**Problem.** $N\ge 2$ identical two-level emitters have an excited state $e$, a ground state $g$ and transition frequency $\omega_0$. They start fully inverted. Derive the emission rate from each Dicke state and the mean-field form of the emitted pulse. Evaluate the result for a model CsPbBr$_3$ nanocrystal superlattice.

**Premises and conventions**

1. Spin operators are dimensionless: $J_\pm=\sum_i s_i^\pm$ and $J_z=\sum_i s_i^z$, with $s^-|e\rangle=|g\rangle$, $s^-|g\rangle=0$, and $s^z=\pm\tfrac12$ for $e$ and $g$.
2. All emitters couple with the same amplitude and phase to a Markovian radiation field that contains no thermal photons. There is no dephasing and no other loss. The state then obeys
$$\dot\rho=-i\omega_0[J_z,\rho]+\Gamma\left(J_-\rho J_+-\tfrac12J_+J_-\rho-\tfrac12\rho J_+J_-\right).$$
3. $\Gamma$ is the spontaneous emission rate of one isolated emitter, and each action of $J_-$ in the term $J_-\rho J_+$ releases one photon.

## (a) Matrix element of the collective lowering operator [4 marks]

Let $|n\rangle$ be the normalised symmetric state with $n$ excited emitters:
$$|n\rangle=\binom Nn^{-1/2}\sum_{|S|=n}|S\rangle ,$$
where $S$ is the set of excited emitters. Its $J_z$ eigenvalue is $M=\tfrac12 n-\tfrac12(N-n)=n-\tfrac N2$.

The top state $|N\rangle$ has $M=N/2$ and is annihilated by $J_+$, so it belongs to $J=N/2$. Lowering preserves both $J$ and the permutation symmetry. Hence $|n\rangle=|J,M\rangle$ with $J=N/2$ and $n=J+M$, up to a phase chosen as $+1$.

Now apply $J_-$, which removes one excitation in every possible way. A given set $S'$ with $n-1$ members arises from each of the $N-n+1$ sets obtained by adding one emitter to it. Therefore
$$J_-|n\rangle=(N-n+1)\sqrt{\binom N{n-1}\Big/\binom Nn}\;|n-1\rangle .$$
The ratio of binomials is $n/(N-n+1)$, which gives
$$J_-|n\rangle=\sqrt{n(N-n+1)}\;|n-1\rangle .$$

## (b) Rate equations and emission rate [4 marks]

The initial state $|N\rangle$ is symmetric, and $J_\pm$ and $J_z$ map symmetric states to symmetric states. The evolution therefore stays in the multiplet $J=N/2$.

Let $p_n=\langle n|\rho|n\rangle$. The commutator with $J_z$ has no diagonal elements in this basis. The adjoint of the result in (a) is $J_+|n\rangle=\sqrt{(n+1)(N-n)}\,|n+1\rangle$. The diagonal elements of the master equation are thus
$$\dot p_n=r_{n+1}p_{n+1}-r_np_n,\qquad r_n=\Gamma n(N-n+1),$$
with $p_{N+1}=0$. In terms of $J$ and $M$,
$$\boxed{r(M)=\Gamma(J+M)(J-M+1).}$$

The photon emission rate is $I=\Gamma\langle J_+J_-\rangle=\sum_n r_np_n$. Multiplying the rate equation by $n$, summing and shifting the index in the gain term gives
$$\frac{d\langle n\rangle}{dt}=\sum_n\left[(n-1)-n\right]r_np_n=-I .$$
Each photon therefore removes one excitation.

## (c) Values along the ladder [2 marks]

Write $r_n=\Gamma n+\Gamma n(N-n)$. The first term comes from the products $s_i^+s_i^-$ and is the rate of $n$ independent excited emitters. The second comes from the products $s_i^+s_j^-$ with $i\ne j$ and is the collective part.

- At full inversion, $n=N$, the collective part vanishes and $r_N=N\Gamma$.
- At $M=0$, which requires even $N$, $n=N/2$ and
$$r_{N/2}=\frac{N(N+2)}4\Gamma=\frac{N^2\Gamma}4\left(1+\frac2N\right).$$

The second rate approaches $N^2\Gamma/4$ in ratio as $N\to\infty$. It exceeds the rate $N\Gamma/2$ of $N/2$ independent excited emitters by the factor $N/2+1$.

## (d) Mean-field equation [3 marks]

Set $K=(N+1)/2$. Completing the square gives
$$r_n=\Gamma\left[K^2-(n-K)^2\right].$$
Averaging over $p_n$ and using $\langle n^2\rangle=\langle n\rangle^2+\mathrm{Var}(n)$,
$$I=\Gamma\left[K^2-(\langle n\rangle-K)^2-\mathrm{Var}(n)\right].$$

The mean-field premise is $\mathrm{Var}(n)=0$ at all times. With $x=\langle n\rangle-K=\langle M\rangle-\tfrac12$, the equation $d\langle n\rangle/dt=-I$ closes:
$$\dot x=-\Gamma(K^2-x^2),\qquad x(0)=N-K=\frac{N-1}2 .$$

## (e) Solution and pulse shape [4 marks]

Since $|x(0)|<K$, separation of variables gives
$$\frac1{2K}\ln\frac{K+x}{K-x}=-\Gamma(t-t_D),$$
where $t_D$ is the integration constant, equal to the time at which $x=0$. Solving for $x$,
$$x(t)=-K\tanh[\Gamma K(t-t_D)].$$

At $t=0$ we have $K+x=N$ and $K-x=1$. The logarithm is therefore $\ln N$, and
$$t_D=\frac{\ln N}{(N+1)\Gamma}.$$

Since $K^2-x^2=K^2\,\mathrm{sech}^2[\Gamma K(t-t_D)]$, the pulse is
$$\boxed{I(t)=\frac{(N+1)^2\Gamma}4\,\mathrm{sech}^2\!\left[\frac{(N+1)\Gamma}2(t-t_D)\right].}$$

Three consequences follow.

- **Start:** $K^2-x(0)^2=N\cdot1$, so $I(0)=N\Gamma$, in agreement with (c).
- **Photon number:** $x$ falls from $N-K$ to $-K$, so $\int_0^\infty I\,dt=N$.
- **Width:** $\mathrm{sech}^2u=\tfrac12$ at $u=\pm\ln(1+\sqrt2)$. For $N\ge6$, $(N+1)^2-8N=N(N-6)+1>0$, so the pulse starts below half its peak, $I(0)<(N+1)^2\Gamma/8$, and reaches half maximum on both sides of $t_D$. The full width at half maximum is then
$$\Delta t=\frac{4\ln(1+\sqrt2)}{(N+1)\Gamma}\qquad(N\ge6).$$

## (f) Large-$N$ form [2 marks]

Hold $\theta=N\Gamma(t-t_D)$ fixed. Then
$$\frac{I}{N^2\Gamma}=\frac14\left(1+\frac1N\right)^2\mathrm{sech}^2\!\left[\left(1+\frac1N\right)\frac\theta2\right]\;\longrightarrow\;\frac14\,\mathrm{sech}^2\frac\theta2\qquad(N\to\infty).$$

Replacing $t_D$ by $\ln N/(N\Gamma)$ shifts $\theta$ by an amount of magnitude $\ln N/(N+1)$, which tends to zero. To leading order in $N$,
$$\boxed{I(t)\simeq\frac{N^2\Gamma}4\,\mathrm{sech}^2\!\left[\frac{N\Gamma}2(t-t_D)\right],\qquad t_D\simeq\frac{\ln N}{N\Gamma}.}$$

## (g) Check of the delay without the mean-field premise [3 marks]

The rate equations in (b) describe a one-way ladder. State $n$ is left at rate $r_n$, so its mean occupation time is $1/r_n$. For even $N$, the mean time to emit the first $N/2$ photons is
$$T=\sum_{n=N/2+1}^{N}\frac1{\Gamma n(N-n+1)}
=\frac1{(N+1)\Gamma}\sum_{n=N/2+1}^{N}\left(\frac1n+\frac1{N-n+1}\right).$$

Let $H_m=\sum_{k=1}^m 1/k$. The first fractions sum to $H_N-H_{N/2}$. In the second, $N-n+1$ runs from $N/2$ down to 1, so they sum to $H_{N/2}$. Hence
$$T=\frac{H_N}{(N+1)\Gamma}.$$

Because $H_N-\ln N$ tends to Euler's constant, $T/t_D=H_N/\ln N\to1$. The logarithmic delay therefore follows from the rate equations as well.

## (h) Numerical illustration: CsPbBr$_3$ nanocrystal superlattice [3 marks]

Take a model superlattice domain with an assumed number $N=40$ of coupled nanocrystals, each holding one exciton and acting as one two-level emitter. The assumed radiative lifetime of an isolated nanocrystal is $1/\Gamma=0.4$ ns. The domain is assumed to satisfy premise 2. The results below belong to this model.

The ladder rates from (c) are $N\Gamma=100$ ns$^{-1}$ at full inversion and $N(N+2)\Gamma/4=1050$ ns$^{-1}$ at $M=0$. The pulse has these parameters:

| Quantity | Mean-field solution (e) | Large-$N$ form (f) |
|---|---|---|
| Delay $t_D$ (ps) | 36.0 | 36.9 |
| Peak rate (ns$^{-1}$) | 1050 | 1000 |
| Full width at half maximum (ps) | 34.4 | 35.3 |

The mean time to emit half of the photons, from (g), is $T=41.7$ ps, which is later than the mean-field delay.

Solving the rate equations of (b) with $p_N(0)=1$ gives an average emission rate of 797 ns$^{-1}$ at the mean-field delay $t_D=\ln N/[(N+1)\Gamma]$. This lies below the mean-field peak. By the square form in (d), the difference equals $\Gamma\langle(n-K)^2\rangle$, so the root-mean-square distance of $n$ from $K$ at that time is 10.1 excitations.

The pulse from the rate equations has a lower peak and a stronger late tail than the mean-field pulse, as the emission rate against time shows for $N=40$ and $1/\Gamma=0.4$ ns. The vertical line marks the mean-field delay $t_D$, at which the mean-field rate has its maximum.

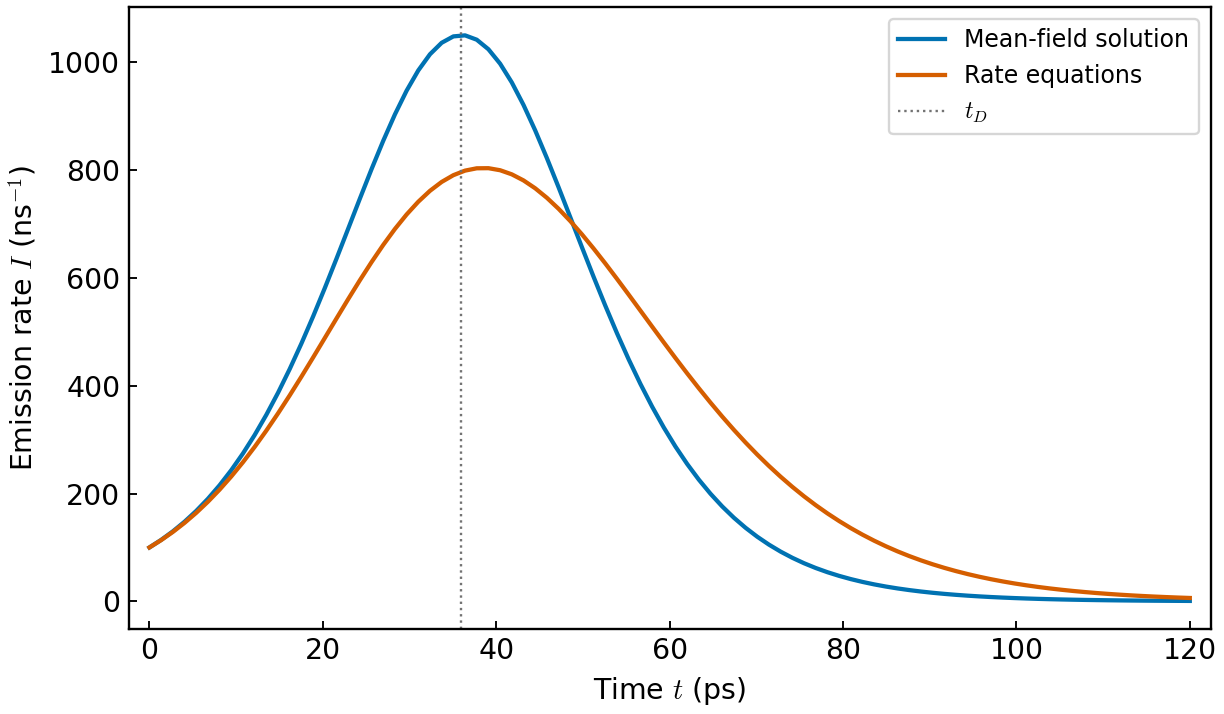

